LOGNORMAL CLOSURE FROM THREE VOLUME MOMENTS: WHAT IF ln v IS SKEWED?

1. Conventions

Silica particles in the gas of a CVD reactor are taken as solid spheres.
v = πd³/6 is the particle volume, d the diameter.
n(v) dv is the number of particles per gas volume with volumes between v and v + dv.

Volume moments:
M(k) = ∫ v^k n(v) dv, integrated from 0 to ∞.

M(0) is the number concentration, M(1) the particle volume per gas volume. Angle brackets ⟨…⟩ denote the number average, weight n/M(0).

Since d = (6v/π)^(1/3), the number-mean diameter is
d̄ = (6/π)^(1/3) M(1/3)/M(0). (1)

So d̄ needs a fractional moment. If M(0), M(1) and M(2) are the tracked quantities, M(1/3) has to come from a closure.

2. The closure, and where lognormality enters

Choose a reference volume v₀ and set y = ln(v/v₀). Define
f(k) = ln[M(k)/(M(0) v₀^k)] = ln⟨e^(ky)⟩. (2)

This is the cumulant generating function of y. No shape has been assumed yet.

Assumption: v is lognormal, so y is normal, with mean μ and variance w². Completing the square in the Gaussian integral gives
f(k) = μk + w²k²/2. (3)

This is the step that uses the assumption: f becomes a parabola in k. A parabola is fixed by its values at k = 0, 1, 2. With f(0) = 0, Lagrange interpolation gives
f(k) = k(2−k) f(1) + [k(k−1)/2] f(2). (4)

Insert (2) and exponentiate. The powers of v₀ cancel, because k(2−k) + k(k−1) = k. The result is
Mc(k) = M(0)^((k−1)(k−2)/2) · M(1)^(k(2−k)) · M(2)^(k(k−1)/2). (5)

The subscript c marks the closure value. At k = 0, 1, 2 it returns the tracked moments for any distribution with finite M(0), M(1), M(2). Between these nodes it relies on (3).

For k = 1/3 the exponents are 5/9, 5/9 and −1/9. Hence
d̄c = (6/π)^(1/3) M(0)^(−4/9) M(1)^(5/9) M(2)^(−1/9). (6)

Equivalently, d̄c = ⟨d³⟩^(5/9) ⟨d⁶⟩^(−1/9): the factors π/6 cancel.

3. Dropping the assumption

Let y be a normal part plus a small independent part that need not be normal:
y = g + εz.

Premises: g is normal, z is independent of g, and ⟨e^(tz)⟩ is finite for t in an interval around 0.

Independence makes the averages multiply, so the logarithms add:
f(k) = (parabola from g) + ln⟨e^(εkz)⟩.

Expand the last term in ε. Its terms of order ε and ε² are proportional to k and k², so they join the parabola. The first term outside the parabola is cubic:
f(k) = κ₁k + κ₂k²/2 + κ₃k³/6 + O(ε⁴). (7)

κ₁ is the mean of y, κ₂ its variance, and
κ₃ = ⟨(y − ⟨y⟩)³⟩
its third central moment. The part g contributes nothing to κ₃, so κ₃ is of order ε³.

Now apply the closure to (7). Rule (4) reproduces k and k². It replaces k³ by the parabola through the values 0, 1, 8 at k = 0, 1, 2:
k(2−k) + 4k(k−1) = 3k² − 2k.

What the closure misses is therefore
k³ − 3k² + 2k = k(k−1)(k−2).

First correction:
ln[M(k)/Mc(k)] = κ₃ k(k−1)(k−2)/6 + O(ε⁴). (8)

At k = 1/3 the product is (1/3)(−2/3)(−5/3) = 10/27. Because M(0) is tracked, (1) passes the factor on to the diameter unchanged:
ln(d̄/d̄c) = 5κ₃/81 + O(ε⁴). (9)

Sign rule at this order: a tail of ln v towards small particles (κ₃ < 0) makes the closure overestimate d̄. A tail towards large particles makes it underestimate d̄.

4. The same correction from a fourth moment

κ₃ refers to ln v, and a moment code does not carry it. If M(3) is available, take the third difference of f:
Δ = f(3) − 3f(2) + 3f(1) − f(0) = ln[M(3) M(1)³/(M(0) M(2)³)]. (10)

The third difference removes the parabola and turns k³/6 into 1. So Δ = κ₃ + O(ε⁴), and to the same order as (9)
d̄ ≈ d̄c · [M(3) M(1)³/(M(0) M(2)³)]^(5/81). (11)

For a lognormal distribution the bracket equals 1, and (11) returns (6).

5. Model for the silica particles

Consider a population that has grown for some time, to which a later nucleation burst has added smaller particles. Model: two lognormal modes with the same width. All parameters are assumed:

- median diameter of the smaller mode: D₁ = 20 nm
- median diameter of the larger mode: D₂ = 30 nm
- geometric standard deviation of the diameter in each mode: σ = 1.3
- number fraction in the smaller mode: q = 0.2; in the larger mode: p = 1 − q

In each mode ln v is normal with standard deviation s = 3 ln σ. The modes are separated in ln v by
δ = 3 ln(D₂/D₁) = 1.22.

This has the form of section 3: g is the common normal part, ε = δ, and z is 0 with probability q or 1 with probability p. With v₀ = πD₁³/6,
f(k) = s²k²/2 + ln(q + p e^(δk)). (12)

The width s enters through a parabola. It affects d̄ and d̄c by the same factor and drops out of their ratio.

Third central moment of the two-valued variable z: its mean is p, so
q(−p)³ + p(1−p)³ = pq(q² − p²) = pq(q − p), using p + q = 1. Hence
κ₃ = pq(q − p)δ³ = −0.173. (13)

The variance is κ₂ = s² + pqδ², which gives a skewness κ₃/κ₂^(3/2) = −0.218 for ln v.

6. Size of the correction

From (9), the first correction changes the mean diameter by
100[exp(5κ₃/81) − 1] = −1.06 %.

The model also gives d̄ directly, as the weighted mean of its two modes:
d̄ = (qD₁ + pD₂) exp(s²/18). (14)

Comparison:

- closure (6): 29.19 nm
- closure with first correction (9): 28.88 nm
- closure with fourth moment (11): 29.07 nm
- model value (14): 28.98 nm

Both corrected values lie closer to the model value than the plain closure does.

7. Why the first correction overshoots here

The interpolation remainder theorem holds for a three times continuously differentiable f. For k between 0 and 2, and not at a node,
f(k) − fc(k) = f‴(ξ) k(k−1)(k−2)/6, with some ξ between 0 and 2. (15)

Here fc is the parabola through the three nodes. Equation (9) amounts to replacing f‴(ξ) by f‴(0) = κ₃.

For (12), define the weight of the larger mode after weighting by v^k:
P(k) = p e^(δk)/(q + p e^(δk)).

Then P′ = δP(1−P), and three differentiations of (12) give
f‴(k) = δ³ P(1−P)(1−2P). (16)

Put u = 2P − 1. Then f‴ = −δ³ u(1−u²)/4. The function u(1−u²) falls with u once u > 1/√3. At k = 0, u = 2p − 1 = 0.600, which is above 1/√3 = 0.577. For δ > 0, P and u grow with k. So |f‴| shrinks from k = 0 onwards, and f‴ stays negative:
κ₃ < f‴(ξ) < 0.

Consequence for this p and any δ > 0: the closure gives too large a mean diameter, and correction (9) takes it below the model value. The two results bracket d̄.

8. Dependence on mode separation

Keep D₁, σ and q, and vary the assumed D₂. Entries are relative changes to be applied to d̄c, in per cent.

D₂ (nm) | first correction (9) | fourth moment (11) | full change
25 | −0.178 | −0.119 | −0.151
30 | −1.06 | −0.415 | −0.708
40 | −5.19 | −0.873 | −2.26

The full change is d̄/d̄c − 1 from (12). In every row it lies between the two estimates.

In the last row the first correction overshoots by more than the error it was meant to remove, so applying (9) there makes d̄ worse. The fourth-moment form (11) still reduces the error in that row.

D₂ is varied from 20 to 40 nm in the figure, which shows the three relative changes for fixed D₁ = 20 nm, σ = 1.3 and q = 0.2. All three start from zero where the modes coincide, and the full change then runs between the two estimates. As the modes move apart, the first correction falls further and further below the full change.

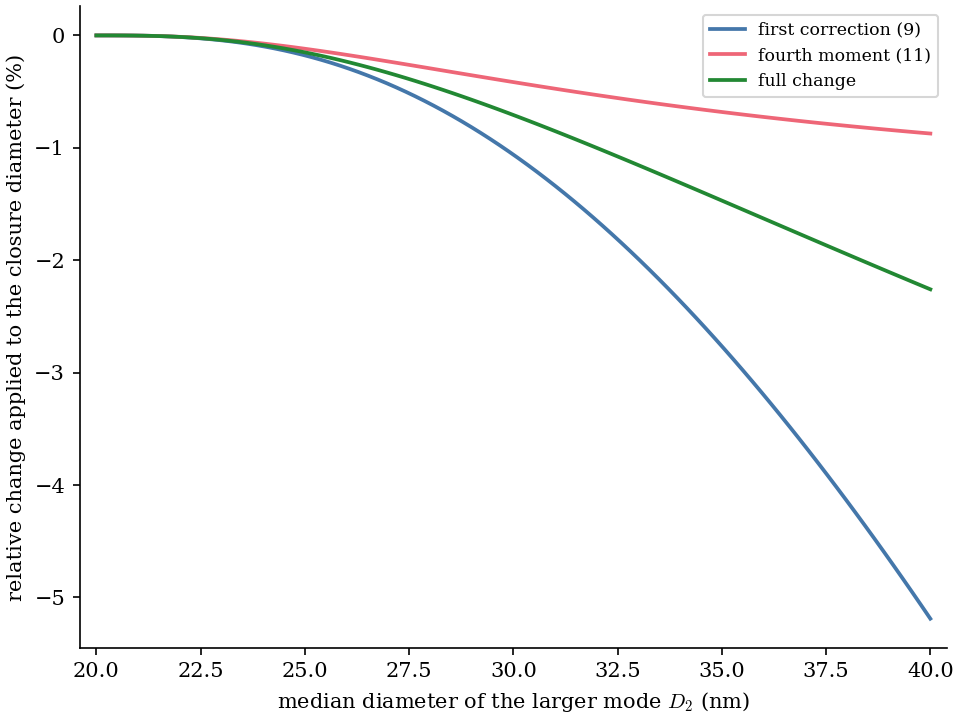

9. Consequence for growth equations

Let the diameter of every particle grow at the same rate ġ, without nucleation, coagulation or transport. Then
dv/dt = (π/2)d²ġ = G v^(2/3), with G = (π/2)(6/π)^(2/3) ġ.

Since d(v^k)/dt = kG v^(k−1/3), summing over particles gives
dM(1)/dt = G M(2/3),
dM(2)/dt = 2G M(5/3).

The cubic factor in (8) is 8/27 at k = 2/3 and −10/27 at k = 5/3. To first order the closure terms need the factors
exp(4κ₃/81) for M(2/3),
exp(−5κ₃/81) for M(5/3).

With κ₃ from (13), the changes are −0.850 % and 1.07 %.

By (15) and f‴ < 0, the signs hold beyond first order in this model. At the instant considered, the closure makes total particle volume grow too fast and M(2) too slowly.

10. Summary

- Lognormality enters once: it makes ln M(k) a parabola in k.
- The first departure is the third cumulant of ln v, with weight k(k−1)(k−2)/6.
- For the mean diameter the weight is 5/81, so d̄ ≈ d̄c exp(5κ₃/81).
- In the two-mode silica model with D₂ = 30 nm, this first correction is −1.06 %, against a full change of −0.708 %.